# Choosing between 1073 K and 1113 K for an anneal after implantation

An implant leaves excess self-interstitials near the surface of a crystal. Deeper down lies a thin dopant marker whose atoms move only with the help of interstitials. Which anneal temperature broadens the marker less? Three steps give an answer for a model with boron-like dopant diffusion.

**1. The total exposure is fixed by geometry.** Let an areal dose $Q$ of interstitials start at depth $R$, let free interstitials diffuse with diffusivity $D$, and let the surface absorb them perfectly. Call $S(x)$ the time integral of the free excess concentration at depth $x$. If nothing is lost in the bulk, the whole dose must eventually leave through the surface, so $D\,S'(0)=Q$. Thus $S$ rises from zero with slope $Q/D$ as far as the source. Below it there is no net integrated flux, and $S$ stays at $QR/D$. Immobile clusters may delay the release, but they don't change this integral.

**2. Exposure becomes variance.** With $D_B$ the dopant diffusivity at the equilibrium interstitial concentration $C^*$, an excess $c$ multiplies the diffusivity by $1+c/C^*$. If $c$ is nearly uniform across the marker, integrating over an anneal of length $t$ gives

$$\Delta\sigma^2=2D_B\,t+\frac{2D_B\,QR}{D\,C^*}.$$

The first term is a dashed line. The second lifts it, without tilting it, into the solid line of the same colour.

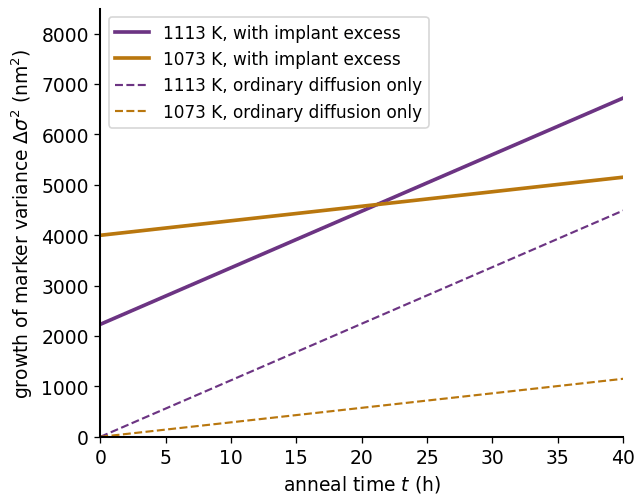

The solid lines assume that the transient is already over. Their starting heights are therefore extrapolations back to $t=0$, not instantaneous jumps.

**3. Temperature acts on the two terms in opposite directions.** At 40 h the dashed lines stand near 4500 and 1150 nm², so the 40 K step raises $D_B$ about 3.9-fold. Yet the purple solid line starts at only about 0.56 times the height of the orange one. Since that height is proportional to $D_B/(DC^*)$, the product $DC^*$ must have grown by $3.9/0.56\approx7$.

An Arrhenius estimate turns these ratios into energies. Between the two temperatures, $\Delta(1/k_BT)=0.389\ \mathrm{eV^{-1}}$, which gives

$$E(D_B)\approx\frac{\ln 3.9}{0.389}\approx3.5\ \mathrm{eV},\qquad E(DC^*)\approx\frac{\ln 7}{0.389}\approx5.0\ \mathrm{eV}.$$

The hotter crystal moves dopants faster at a given supersaturation, but the time integral of the supersaturation shrinks by a larger factor. The implant's contribution therefore falls on heating, while ordinary diffusion grows.

**Where each temperature wins**

The hotter anneal starts with an advantage of roughly 1800 nm², the gap between the solid lines at the left axis. Ordinary diffusion then spends it. Look for the time at which the two *dashed* lines have drawn apart by that same amount, and go straight up: the solid lines cross there.

- **1113 K** gives the narrower marker for holds shorter than this time.
- **1073 K** gives the narrower marker for longer holds.

If the process instead sets a limit on broadening, read the figure sideways. A limit of 3000 nm² rules out 1073 K, whose solid line starts above it, but allows almost 7 h at 1113 K. At a limit of 5000 nm² the preference has reversed: 1113 K allows about 25 h, and 1073 K about 35 h.

The crossing time also has a simple scaling. The initial advantage is proportional to $QR$, while the dashed slopes don't depend on it. Doubling the dose at fixed depth therefore doubles the range of hold times over which the hotter anneal wins, provided that the same assumptions still hold.

For silicon, the time axis needs care. The parameters here are illustrative, and self-diffusion data suggest a $DC^*$ some six to ten times larger near 1073 K. If the same factor applied at both temperatures, the crossing would come six to ten times sooner, and the cooler anneal would be the better choice over most of the time range drawn.